# Expected brightest hot pixel in an array

## 1. Premises and conventions

- The array has $N$ pixels. Fix a baseline dark current $I_b$, the same for all pixels.
- $I_i$ is the dark current of pixel $i$ in excess of $I_b$, in electrons per second. A pixel at or below the baseline gets $I_i=0$. A pixel with $I_i>0$ is called hot.
- $I_i$ is the rate itself, not a noisy reading of it.
- The $I_i$ are independent and share one law with an exponential upper tail:

$$P(I>x)=p\,e^{-x/a},\qquad x\ge 0,\quad 0<p\le 1,\quad a>0. \tag{1}$$

Setting $x=0$ shows that $p$ is the probability that a pixel is hot. Hence $P(I=0)=1-p$, and the expected number of hot pixels is $Np$. Dividing (1) by $p$ gives

$$P(I>x\mid I>0)=e^{-x/a},$$

so the excess of a hot pixel is exponentially distributed with mean $a$.

The quantity sought is

$$M=\max(I_1,\dots,I_N).$$

On an array with at least one hot pixel, the largest total dark current is $I_b+M$.

Means $E$ and variances are taken over arrays drawn from this law. Logarithms are natural. Write $H_n=\sum_{k=1}^n 1/k$; Euler's constant is $\gamma=\lim_{n\to\infty}(H_n-\ln n)$.

**Claim.** As $Np\to\infty$,

$$E[M]=a\,[\ln(Np)+\gamma+o(1)],\qquad \sigma_M=\frac{\pi a}{\sqrt6}\,[1+o(1)]. \tag{2}$$

Here $o(1)$ is a term that tends to zero. The fraction $p$ may stay fixed or vary with $N$.

## 2. Distribution of the maximum

The maximum is at most $x$ if and only if every pixel is at most $x$. By independence the probabilities multiply:

$$P(M\le x)=\left(1-p\,e^{-x/a}\right)^N,\qquad x\ge0. \tag{3}$$

For $x<0$ the probability is zero.

The level at which the expected number of brighter pixels equals one satisfies $Np\,e^{-x/a}=1$. It is $x=a\ln(Np)$. Measure $M$ from this level, in units of $a$:

$$Y=\frac{M}{a}-\ln(Np). \tag{4}$$

Put $x=a[y+\ln(Np)]$ into (3). Then $p\,e^{-x/a}=p\,e^{-y}/(Np)=e^{-y}/N$, and

$$F_N(y)=P(Y\le y)=\left(1-\frac{e^{-y}}{N}\right)^N,\qquad y\ge-\ln(Np). \tag{5}$$

For $y<-\ln(Np)$, $F_N(y)=0$. The fraction $p$ has dropped out of the formula and survives in the lower end point.

## 3. Limit law

Fix $y$ and let $Np\to\infty$. Two things follow:

- The end point $-\ln(Np)$ moves below $y$, so (5) applies.
- $N\ge Np$, so $N\to\infty$ too.

With $w=e^{-y}$, the expansion $\ln(1-w/N)=-w/N+O(1/N^2)$ gives $N\ln(1-w/N)\to-w$. Therefore

$$F_N(y)\to G(y)=\exp\left(-e^{-y}\right). \tag{6}$$

This is the Gumbel distribution. Convergence of distributions does not by itself give convergence of moments, so the moments need a separate argument.

## 4. Moments as integrals over the distribution

For any real number $Y$,

$$Y=\int_0^\infty \mathbf 1\{Y>y\}\,dy-\int_{-\infty}^0\mathbf 1\{Y\le y\}\,dy,$$

where $\mathbf 1$ is 1 if the condition holds and 0 otherwise. Check:

- If $Y\ge0$, the first integral is $Y$ and the second is zero.
- If $Y<0$, the first is zero and the second is $-Y$.

In the same way,

$$Y^2=2\int_0^\infty y\,\mathbf 1\{Y>y\}\,dy+2\int_{-\infty}^0(-y)\,\mathbf 1\{Y\le y\}\,dy.$$

Take means. All integrands are nonnegative, so Tonelli's theorem allows the mean to pass inside each integral:

$$E[Y]=\int_0^\infty[1-F_N(y)]\,dy-\int_{-\infty}^0F_N(y)\,dy, \tag{7}$$

$$E[Y^2]=2\int_0^\infty y\,[1-F_N(y)]\,dy+2\int_{-\infty}^0(-y)\,F_N(y)\,dy. \tag{8}$$

The bounds of the next section show that each integral is finite.

## 5. Taking the limit inside the integrals

Bounds that do not depend on $N$ or $p$ are needed on each side.

**Upper side, $y\ge0$.** The probability that some pixel exceeds a level is at most the sum of the single-pixel probabilities. Each of these is $e^{-y}/N$, and there are $N$ of them:

$$0\le1-F_N(y)\le e^{-y}.$$

Both $e^{-y}$ and $y\,e^{-y}$ are integrable on $(0,\infty)$.

**Lower side, $y<0$.** From $1-u\le e^{-u}$ with $u=e^{-y}/N$,

$$0\le F_N(y)\le\exp\left(-e^{-y}\right).$$

This holds below the end point as well, where $F_N=0$. Since $e^{-y}\ge1-y$, the right side is at most $e^{-1+y}$. Both $e^{-1+y}$ and $(-y)\,e^{-1+y}$ are integrable on $(-\infty,0)$.

The integrands converge pointwise by (6) and are dominated by integrable functions. The dominated convergence theorem therefore allows $F_N$ to be replaced by $G$ in (7) and (8) in the limit. The identities (7) and (8) also hold for a variable $Z$ with distribution $G$. Hence

$$E[Y]\to E[Z],\qquad E[Y^2]\to E[Z^2]. \tag{9}$$

## 6. Mean and variance of the limit law

The density of $Z$ is $G'(y)=e^{-y}\exp(-e^{-y})$. Substitute $t=e^{-y}$, so that $y=-\ln t$ and $e^{-y}dy=-dt$. Reversing the limits absorbs the minus sign:

$$E[Z]=-\int_0^\infty \ln t\;e^{-t}\,dt,\qquad E[Z^2]=\int_0^\infty(\ln t)^2e^{-t}\,dt.$$

These are derivatives of $\Gamma(s)=\int_0^\infty t^{s-1}e^{-t}dt$ at $s=1$. For $\tfrac12\le s\le\tfrac32$ one has $t^{s-1}\le t^{-1/2}+t^{1/2}$. This bound, multiplied by $e^{-t}$ and by $|\ln t|$ or $(\ln t)^2$, is integrable, so differentiation under the integral is allowed:

$$E[Z]=-\Gamma'(1),\qquad E[Z^2]=\Gamma''(1).$$

To evaluate the derivatives, take the logarithm of Weierstrass's product for $1/\Gamma(s)$:

$$\ln\Gamma(s)=-\ln s-\gamma s+\sum_{k=1}^\infty\left[\frac sk-\ln\left(1+\frac sk\right)\right].$$

The differentiated series converge uniformly near $s=1$, so termwise differentiation is allowed. With $\psi=\Gamma'/\Gamma$,

$$\psi(s)=-\frac1s-\gamma+\sum_{k=1}^\infty\left[\frac1k-\frac1{k+s}\right],\qquad
\psi'(s)=\frac1{s^2}+\sum_{k=1}^\infty\frac1{(k+s)^2}.$$

At $s=1$ the first sum telescopes to 1. The terms of $\psi'(1)$ combine into Euler's sum over all inverse squares:

$$\psi(1)=-\gamma,\qquad \psi'(1)=\sum_{k=1}^\infty\frac1{k^2}=\frac{\pi^2}{6}.$$

Since $\Gamma(1)=1$, $\Gamma'=\Gamma\psi$ and $\Gamma''=\Gamma(\psi'+\psi^2)$,

$$E[Z]=\gamma,\qquad E[Z^2]=\frac{\pi^2}6+\gamma^2,\qquad \operatorname{Var}Z=\frac{\pi^2}6. \tag{10}$$

## 7. Result

Invert (4): $M=a[\ln(Np)+Y]$. The term $a\ln(Np)$ is a constant, so it shifts the mean and leaves the variance alone:

$$E[M]=a\{\ln(Np)+E[Y]\},\qquad \operatorname{Var}M=a^2\operatorname{Var}Y.$$

With (9) and (10), $E[Y]\to\gamma$ and $\operatorname{Var}Y\to\pi^2/6$. This proves (2). For large $Np$ the working formulas are

$$\boxed{E[M]\simeq a\,[\ln(Np)+\gamma],\qquad \sigma_M\simeq\frac{\pi a}{\sqrt6}} \tag{11}$$

Consequences:

- Doubling $N$ at fixed $p$ and $a$ raises the mean in (11) by $a\ln2$. The standard deviation in (11) stays the same.
- Halving $p$ at fixed $N$ and $a$ lowers the mean in (11) by $a\ln2$.
- Multiplying every excess $I_i$ by a factor $\lambda>0$ replaces $a$ by $\lambda a$ in (1). Mean and standard deviation of $M$ both scale by $\lambda$.

## 8. Error of the mean at finite N

The mean can be summed without a limit. As $M\ge0$,

$$E[M]=\int_0^\infty\left[1-\left(1-p\,e^{-x/a}\right)^N\right]dx.$$

Substitute $u=p\,e^{-x/a}$, $dx=-a\,du/u$, and then $v=1-u$. With $q=1-p$,

$$\frac{E[M]}a=\int_0^p\frac{1-(1-u)^N}{u}\,du=\int_q^1\frac{1-v^N}{1-v}\,dv.$$

The last integrand is the geometric sum $1+v+\dots+v^{N-1}$. Integrate term by term:

$$\frac{E[M]}a=\sum_{k=1}^N\frac{1-q^k}{k}=H_N-\sum_{k=1}^N\frac{q^k}k. \tag{12}$$

**First part.** Write $H_N=\ln N+\gamma+r_N$. Since $H_k-\ln k\to\gamma$, the remainder is a sum of successive differences:

$$r_N=\sum_{k=N}^\infty\left[\ln\frac{k+1}k-\frac1{k+1}\right]=\sum_{k=N}^\infty\int_k^{k+1}\left[\frac1x-\frac1{k+1}\right]dx.$$

Each integral is positive. As $1/x$ is convex, it lies below its chord, and each integral is less than $\tfrac12\left[\tfrac1k-\tfrac1{k+1}\right]$. These bounds telescope, so $0<r_N<1/(2N)$.

**Second part.** The full series is $\sum_{k=1}^\infty q^k/k=-\ln(1-q)=-\ln p$. The part beyond $N$ is

$$R_N=\sum_{k=N+1}^\infty\frac{q^k}k\le\frac{q^{N+1}}{(N+1)\,p}<\frac{e^{-Np}}{Np},$$

where the last step uses $q^{N+1}\le q^N\le e^{-Np}$ and $N+1>N$.

Insert both parts in (12): $E[M]/a=\ln(Np)+\gamma+r_N+R_N$. Therefore

$$0<\frac{E[M]}a-\ln(Np)-\gamma<\frac1{2N}+\frac{e^{-Np}}{Np}. \tag{13}$$

The mean in (11) is thus slightly low, by an amount that (13) bounds.

The exact mean is compared with the approximation (11) in the figure, both in units of $a$, as $Np$ varies at fixed $N$ = 1.2 × 10⁷. The two curves merge once a few hot pixels are expected. Towards small $Np$ they separate: the approximation turns negative below $Np=e^{-\gamma}$ = 0.56, while the exact mean stays positive.

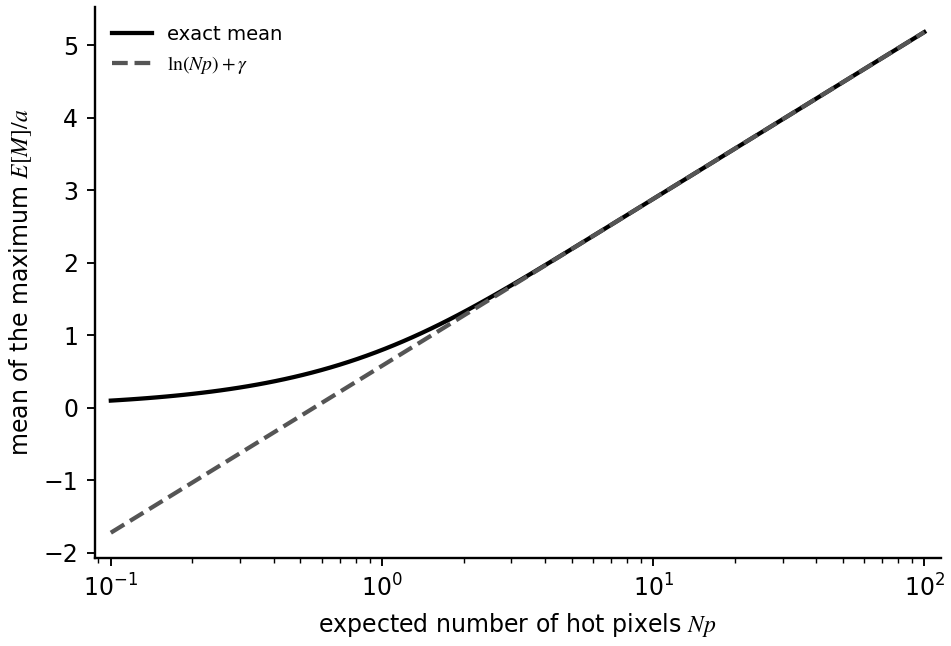

## 9. Where the spread comes from

Suppose that an array has $n\ge2$ hot pixels. Their excesses are independent exponentials of mean $a$. Order them from faint to bright.

- The faintest exceeds $x$ if all $n$ do, with probability $e^{-nx/a}$. It is exponential with mean $a/n$ and variance $a^2/n^2$.
- The exponential law has no memory: given the faintest value, the other $n-1$ excesses, measured from it, are again independent exponentials of mean $a$.
- Repeat with $n-1$ pixels, then $n-2$, down to one.

So $M$ is a sum of independent steps $D_k$ with mean $a/k$ and variance $a^2/k^2$, for $k=n,\dots,1$:

$$E[M\mid n]=aH_n,\qquad \operatorname{Var}(M\mid n)=a^2\sum_{k=1}^n\frac1{k^2}. \tag{14}$$

As $n\to\infty$ the variance tends to $\pi^2a^2/6$, in agreement with (11). The mean grows without bound because $\sum1/k$ diverges, while the variance settles because $\sum1/k^2$ converges.

The last step $D_1$ is the gap between the brightest and the second brightest pixel. Its mean is $a$, and its variance $a^2$ is a fraction $6/\pi^2$, or 0.608, of the limiting variance.

## 10. Level exceeded with a chosen probability

Let $x_\varepsilon$ be the level that the brightest pixel exceeds with probability $\varepsilon$. Set (3) equal to $1-\varepsilon$ and solve:

$$x_\varepsilon=a\ln\frac{p}{1-(1-\varepsilon)^{1/N}},\qquad (1-p)^N\le1-\varepsilon<1. \tag{15}$$

The condition on $\varepsilon$ ensures $x_\varepsilon\ge0$, where (3) applies.

## 11. Numerical illustration

Take a model camera of 12 megapixels in which each pixel is hot with probability $p$ = 0.01. The tail constant is an assumed parameter, $a$ = 50 electrons per second. The results are those of this model.

**Hot pixels.** The expected number $Np$ is 1.20 × 10⁵, and $\ln(Np)$ is 11.695.

**Mean.** Equation (11) gives

$E[M]\simeq a[\ln(Np)+\gamma]$ = 613.6 electrons per second above the baseline.

This is 12.3 times the mean excess of a hot pixel. By (13) the error of $E[M]/a$ is below 4.2 × 10⁻⁸.

**Standard deviation.** Equation (11) gives

$\sigma_M\simeq\pi a/\sqrt6$ = 64.13 electrons per second.

Numerical integration of (7) and (8) with the finite-$N$ distribution (5) gives 64.13 electrons per second.

**Design level.** For a chosen exceedance probability $\varepsilon$ = 0.01, equation (15) gives $x_\varepsilon$ = 814.8 electrons per second above the baseline.

The brightest pixel of this model camera therefore has an expected excess dark current of 614 electrons per second, with a standard deviation from array to array of 64.1 electrons per second.